# Relaxation instability of an electronegative inductive discharge

An inductive discharge in an attaching gas holds two charged populations with different response times. Electrons respond to the absorbed power, while negative ions accumulate by attachment and disappear by recombination. The derivation reduces the global balances to two equations, finds when their steady state is unstable, and obtains the period of the resulting cycle between a low-density (E) and a high-density (H) phase.

## 1. Premises and conventions

The densities $n_e$, $n_-$ and $n_+$ are volume averages in a plasma of volume $V$. Phasors vary as $e^{j\omega t}$ and their amplitudes are peak values. The premises are:

1. The plasma is quasineutral, $n_+=n_e+n_-$, and has one positive and one negative ion species, both singly charged.
2. The gas density $n_g$ is constant.
3. Negative ions form by attachment at the rate $\nu_a n_e$, with $\nu_a=K_{att}n_g$. They are lost by recombination at the rate $K_{rec}n_+n_-$. They do not reach the walls, and detachment is omitted.
4. Positive ions reach the walls at the rate $\nu_w n_+$. The net wall current is zero, so electrons are lost there at the same rate.
5. The electron temperature adjusts at each instant so that the absorbed power $P$ pays for ionization, at a fixed energy $\mathcal E$ per electron-ion pair: $P=V\mathcal E K_{iz}n_gn_e$.
6. $K_{att}$, $K_{rec}$, $\nu_w$ and the electron momentum-transfer frequency $\nu_m$ are constants. The coil current amplitude $I_c$ is fixed.

## 2. Absorbed power

**Inductive part.** Treat the plasma as a one-turn loop of length $\ell$, cross-section $S$, inductance $L_p$ and mutual inductance $M$ with the coil. The electron momentum equation,
$$m_e(j\omega+\nu_m)v=-eE,$$
gives the conductivity $\sigma=e^2n_e/[m_e(\nu_m+j\omega)]$. The electron contribution to the loop impedance is therefore
$$\frac{\ell}{\sigma S}=R_p(1+jt),\qquad R_p=\frac{m_e\nu_m\ell}{e^2n_eS},\qquad t=\frac{\omega}{\nu_m}.$$
The induced voltage has amplitude $\omega MI_c$, so the loop absorbs
$$P_{ind}=\frac12\,\frac{\omega^2M^2I_c^2R_p}{R_p^2+(\omega L_p+tR_p)^2}.$$

Let $n_0$ be the electron density at which $R_p\sqrt{1+t^2}=\omega L_p$, and define
$$x=\frac{n_e}{n_0},\qquad \beta=\frac{t}{\sqrt{1+t^2}},\qquad D(x)=1+2\beta x+x^2.$$
Since $R_p\propto1/n_e$, we have $R_p=\omega L_p/(x\sqrt{1+t^2})$ and $tR_p=\omega L_p\beta/x$. The denominator becomes
$$R_p^2(1+t^2)+2\omega L_p\,tR_p+\omega^2L_p^2=\frac{\omega^2L_p^2}{x^2}D(x).$$
Hence
$$P_{ind}=\frac{\omega M^2I_c^2}{2L_p\sqrt{1+t^2}}\,\frac{x}{D(x)}.$$
The derivative of $x/D$ is $(1-x^2)/D^2$, so the maximum lies at $x=1$, where $x/D=1/[2(1+\beta)]$. With $P_m$ for the maximum power,
$$P_{ind}=2(1+\beta)P_m\frac{x}{D(x)}.$$

**Capacitive part.** Let the coil voltage also drive a current of fixed amplitude through the dielectric window. This current heats the electrons in the plasma bulk ohmically. The bulk resistance is proportional to $1/n_e$, so $P_{cap}=P_c/x$, where $P_c$ is the capacitive power at $n_e=n_0$. The total is $P=P_{ind}+P_{cap}$.

## 3. Reduction to two equations

The ion balances are
$$\frac{dn_+}{dt}=K_{iz}n_gn_e-K_{rec}n_+n_--\nu_wn_+,$$
$$\frac{dn_-}{dt}=\nu_an_e-K_{rec}n_+n_-\equiv G.$$
Subtracting them, recombination cancels. Premise 5 replaces the ionization term by $P/(V\mathcal E)$:
$$\frac{dn_e}{dt}=\frac{P(n_e)}{V\mathcal E}-\nu_an_e-\nu_w(n_e+n_-)\equiv F.$$

Define $y=n_-/n_0$, $\tau=\nu_wt$ (here $t$ is time) and
$$A=\frac{2(1+\beta)P_m}{\nu_wn_0V\mathcal E},\quad c=\frac{P_c}{\nu_wn_0V\mathcal E},\quad a=\frac{\nu_a}{\nu_w},\quad k=\frac{K_{rec}n_0}{\nu_w},\quad q=\frac{\nu_a}{K_{rec}n_0}.$$
Division by $\nu_wn_0$ gives
$$\frac{dx}{d\tau}=h(x)-y,\qquad h(x)=\frac cx+\frac{Ax}{D(x)}-(1+a)x,$$
$$\frac{dy}{d\tau}=k\,\Gamma(x,y),\qquad \Gamma(x,y)=qx-(x+y)y.$$
The factor $k$ compares recombination with wall loss. When it is small, $y$ is the slow variable.

## 4. When the electron curve is S-shaped

The curve $F=0$ is $y=h(x)$. At fixed $y$, a small deviation $\delta x$ from it obeys $d\delta x/d\tau=h'(x)\,\delta x$. Branches with $h'<0$ attract, and branches with $h'>0$ repel.

Differentiation gives
$$x^2h'(x)=\psi(x)-c,\qquad \psi=x^2b,\qquad b=Ar-(1+a),\qquad r=\frac{1-x^2}{D^2}.$$
Let $A>1+a$. For $0<x<1$,
$$\frac{xr'}{r}=-\frac{2x^2}{1-x^2}-4\,\frac{\beta x+x^2}{D}.$$
The first term decreases with $x$. So does the second, because
$$\frac{d}{dx}\frac{\beta x+x^2}{D}=\frac{\beta+2x+\beta x^2}{D^2}>0.$$
Thus $r$ decreases, and $b$ falls from a positive value at $x=0$ to zero at some $x_b<1$. On this interval
$$\frac{x\psi'}{\psi}=2+\frac{xr'}{r}\,\frac{r}{r-(1+a)/A}.$$
The first factor of the product is negative and decreasing. The second is positive and increasing. The right side therefore decreases, from 2 at $x=0$ to $-\infty$ at $x_b$, so $\psi$ has one maximum. For $x\ge x_b$, $\psi\le0$ and $h'<0$.

Two cases follow:

- If $\max\psi\le c$, no interval with $h'>0$ exists.
- If $\max\psi>c$, there are two knees $x_1<x_2$, with $h'>0$ between them and $h'<0$ outside.

In the second case the curve is S-shaped when $n_e$ is plotted against $n_-$. The E branch is $x<x_1$, the middle branch is $x_1<x<x_2$, and the H branch is $x>x_2$. Write $y_1=h(x_1)$ and $y_2=h(x_2)$; then $y_1<y_2$. At the knees $h''=\psi'/x^2\ne0$, so both are simple folds.

## 5. Linear stability of a steady state

Setting $\Gamma=0$ gives $y^2+xy-qx=0$, with the positive solution
$$y=g(x)=\frac{-x+\sqrt{x^2+4qx}}2.$$
From $g^2=x(q-g)$ it follows that $g<q$, and implicit differentiation gives
$$g'(x)=\frac{q-g}{x+2g}>0.$$

A steady state $(x_*,y_*)$ is a crossing of $h$ and $g$. In the time unit $1/\nu_w$ its Jacobian is
$$J=\begin{pmatrix}h'&-1\\ k(q-y_*)&-k(x_*+2y_*)\end{pmatrix}.$$
Its trace and determinant are
$$\operatorname{tr}J=h'-k(x_*+2y_*),\qquad \det J=k(x_*+2y_*)\,(g'-h').$$

With $\det J>0$, both eigenvalues have positive real parts if and only if $\operatorname{tr}J>0$. In the original variables, with subscripts for partial derivatives, this condition is
$$F_e+G_->0,\qquad\text{or}\qquad \nu_wh'(x_*)>K_{rec}(n_e+2n_-).$$
Because $G_-<0$, instability of this kind requires $F_e>0$, which places the steady state on the middle branch. The converse needs more: $h'$ must exceed $k(x_*+2y_*)$.

The sign of the trace does not decide whether the initial departure oscillates. The eigenvalues are
$$\lambda_\pm=\frac{\operatorname{tr}J\pm\sqrt{(\operatorname{tr}J)^2-4\det J}}2.$$
For positive trace and determinant, the state is an unstable focus if $(\operatorname{tr}J)^2<4\det J$ and an unstable node if $(\operatorname{tr}J)^2>4\det J$. At fixed $h'>0$, $g'$, $x_*$ and $y_*$, the determinant vanishes as $k\to0$ while the trace tends to $h'$. That limit gives a node. The sustained oscillation then comes from the global motion.

## 6. The E-H limit cycle

Impose two conditions at the knees:
$$g(x_1)<y_1,\qquad g(x_2)>y_2.$$
On both outer branches $h-g$ decreases with $x$. It is therefore positive on the whole E branch and negative on the whole H branch. For $y>0$, $\Gamma$ decreases with $y$ and vanishes at $y=g(x)$. Hence $n_-$ falls along the E branch and rises along the H branch, and neither contains a steady state. Continuity of $h-g$ puts at least one steady state on the middle branch.

The motion for small $k$ has four parts:

1. On the E branch, recombination exceeds attachment. The negative-ion density falls to $y_1$, where the branch ends.
2. The electron density jumps at constant $y_1$ to the point $x_B>x_2$ with $h(x_B)=y_1$. This point exists because $h\to-\infty$ as $x\to\infty$.
3. On the H branch, attachment exceeds recombination. The negative-ion density rises to $y_2$, where this branch ends.
4. The electron density drops at constant $y_2$ to the point $x_D<x_1$ with $h(x_D)=y_2$. This point exists because $h\to+\infty$ as $x\to0$.

Consider the family of systems in which $k\to0$ in the slow equation while the functions $h$ and $\Gamma$ are held fixed. The folds are simple, $\Gamma\neq0$ at both, and the landing points lie on attracting branches. Under these conditions the Mishchenko–Rozov theorem for planar relaxation oscillations gives a stable limit cycle near this closed path for sufficiently small $k$. To leading order its period is the time spent on the two slow branches.

## 7. Period

Use the slow time $\theta=k\tau$, which equals $K_{rec}n_0$ times the physical time. Then $dy/d\theta=\Gamma$. Along a branch $dy=h'(x)\,dx$, so
$$\theta_E=\int_{x_D}^{x_1}\frac{h'(x)\,dx}{\Gamma(x,h(x))},\qquad \theta_H=\int_{x_B}^{x_2}\frac{h'(x)\,dx}{\Gamma(x,h(x))},$$
$$T=\frac{\theta_E+\theta_H}{K_{rec}n_0}.$$
Both integrals are positive: on the E branch $h'$ and $\Gamma$ are negative, and on the H branch $h'$ and $dx$ are negative while $\Gamma$ is positive.

Bounds show what sets these times. The knee condition gives $y\le y_2<g(x_2)<q$ on the slow branches, so
$$-\Gamma=y^2-x(q-y)<y^2$$
on the E branch. Attachment thus slows the decay relative to pure recombination. Moreover, $\Gamma$ increases with $x$ and decreases with $y$, so $|\Gamma|$ falls during each slow phase and is smallest at its final knee. Therefore
$$\frac1{y_1}-\frac1{y_2}<\theta_E<\frac{y_2-y_1}{|\Gamma(x_1,y_1)|},\qquad 0<\theta_H<\frac{y_2-y_1}{\Gamma(x_2,y_2)}.$$

Let $N_1=n_0y_1$ and $N_2=n_0y_2$ be the smallest and largest negative-ion densities of the cycle. The lower bound becomes
$$T>\frac1{K_{rec}}\left(\frac1{N_1}-\frac1{N_2}\right)=\frac{N_2/N_1-1}{K_{rec}N_2}.$$
The loss frequency of one negative ion is $K_{rec}n_+$. The period is of order $1/(K_{rec}n_+)$ when the dimensionless product $K_{rec}N_2T=y_2(\theta_E+\theta_H)$ is of order one and $n_+$ is close to $N_2$. The complete period also includes the attachment-driven H phase.

## 8. Illustration: an SF₆ discharge model

Take SF₆ at 5 mTorr and a drive frequency of 13.56 MHz. All other inputs are assumed parameters of a model discharge:

| Assumed parameter | Value |
|---|---|
| Gas temperature | 400 K |
| Momentum-transfer coefficient, $\nu_m/n_g$ | 10⁻¹³ m³/s |
| $K_{att}$ | 7 × 10⁻¹⁷ m³/s |
| $K_{rec}$ | 2 × 10⁻¹⁴ m³/s |
| $\nu_w$ | 3 × 10⁴ s⁻¹ |
| $n_0$ | 10¹⁶ m⁻³ |
| $V$ | 0.01 m³ |
| $\mathcal E$ | 100 eV |
| $P_m$ | 250 W |
| $P_c$ | 5 W |

**Coefficients.** The ideal-gas law gives $n_g$ = 1.21 × 10²⁰ m⁻³. Then $\omega/\nu_m$ = 7.06, $\beta$ = 0.990 and $\nu_a$ = 8450 s⁻¹. The dimensionless coefficients are $A$ = 20.7, $c$ = 0.104, $a$ = 0.282, $k$ = 0.00667 and $q$ = 42.2.

**Steady state.** The curves $h$ and $g$ cross at $x_*$ = 0.434, $y_*$ = 4.07, between the knees $x_1$ = 0.0880 and $x_2$ = 0.665. The densities there are $n_e$ = 4.34 × 10¹⁵ m⁻³ and $n_-$ = 4.07 × 10¹⁶ m⁻³. The derivatives are
$F_e$ = 6.51 × 10⁴ s⁻¹ and $G_-$ = −1720 s⁻¹.

Their sum is positive. In units of $\nu_w$ the trace is 2.11, and in units of $\nu_w^2$ the determinant is 0.130. Since $(\operatorname{tr}J)^2>4\det J>0$, the steady state is an unstable node.

The crossing of $h$ and $g$ that defines the steady state is plotted for this model discharge, with the pressure fixed at 5 mTorr, $P_m$ at 250 W, $P_c$ at 5 W and the other parameters as in the table above. The curves meet once, on the rising middle branch of $h$ between its two knees. The horizontal lines touch the knees at $y_1$ and $y_2$, the levels at which the leading-order cycle jumps between the outer branches.

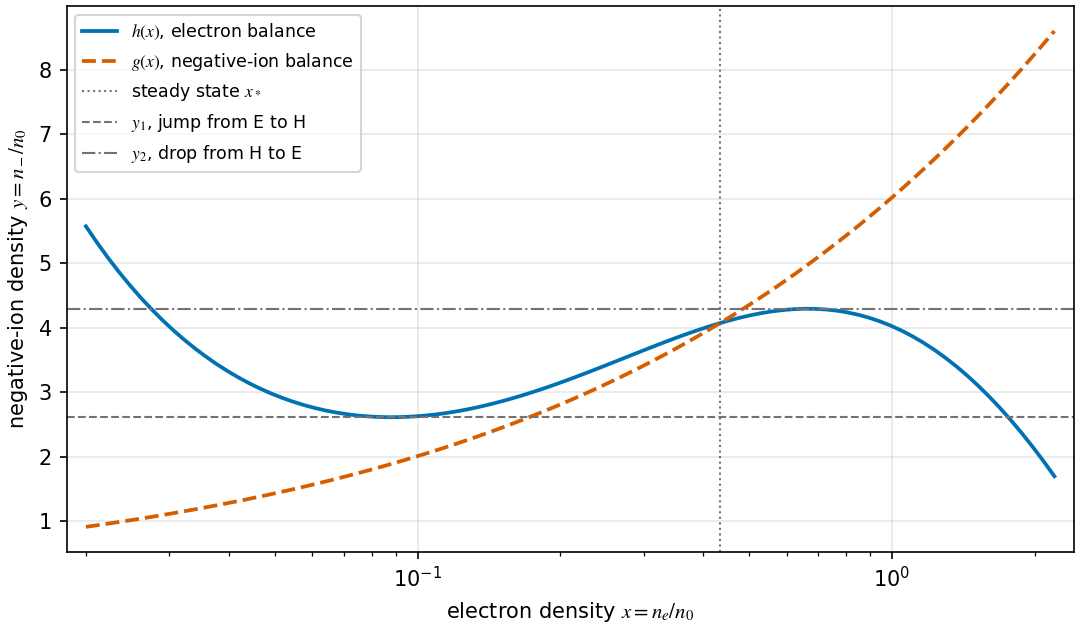

**Cycle.** At the knees $g(x_1)$ = 1.89 is below $y_1$ = 2.61, and $g(x_2)$ = 4.98 is above $y_2$ = 4.29. Both conditions of Section 6 hold. The corners of the leading-order cycle are:

| Point | $n_e$ (m⁻³) | $n_-$ (m⁻³) |
|---|---|---|
| Start of E phase | 2.74 × 10¹⁴ | 4.29 × 10¹⁶ |
| End of E phase | 8.80 × 10¹⁴ | 2.61 × 10¹⁶ |
| Start of H phase | 1.76 × 10¹⁶ | 2.61 × 10¹⁶ |
| End of H phase | 6.65 × 10¹⁵ | 4.29 × 10¹⁶ |

The slow integrals are $\theta_E$ = 0.187 and $\theta_H$ = 0.0531. The E phase lasts 0.935 ms and the H phase 0.266 ms. The leading-order period and frequency are

**$T$ = 1.20 ms and $1/T$ = 833 Hz.**

For comparison, $1/(K_{rec}N_2)$ = 1.16 ms, and the product $K_{rec}N_2T$ is 1.03. In this model the cycle period therefore agrees with the negative-ion recombination time at the top of the cycle to within a factor of two.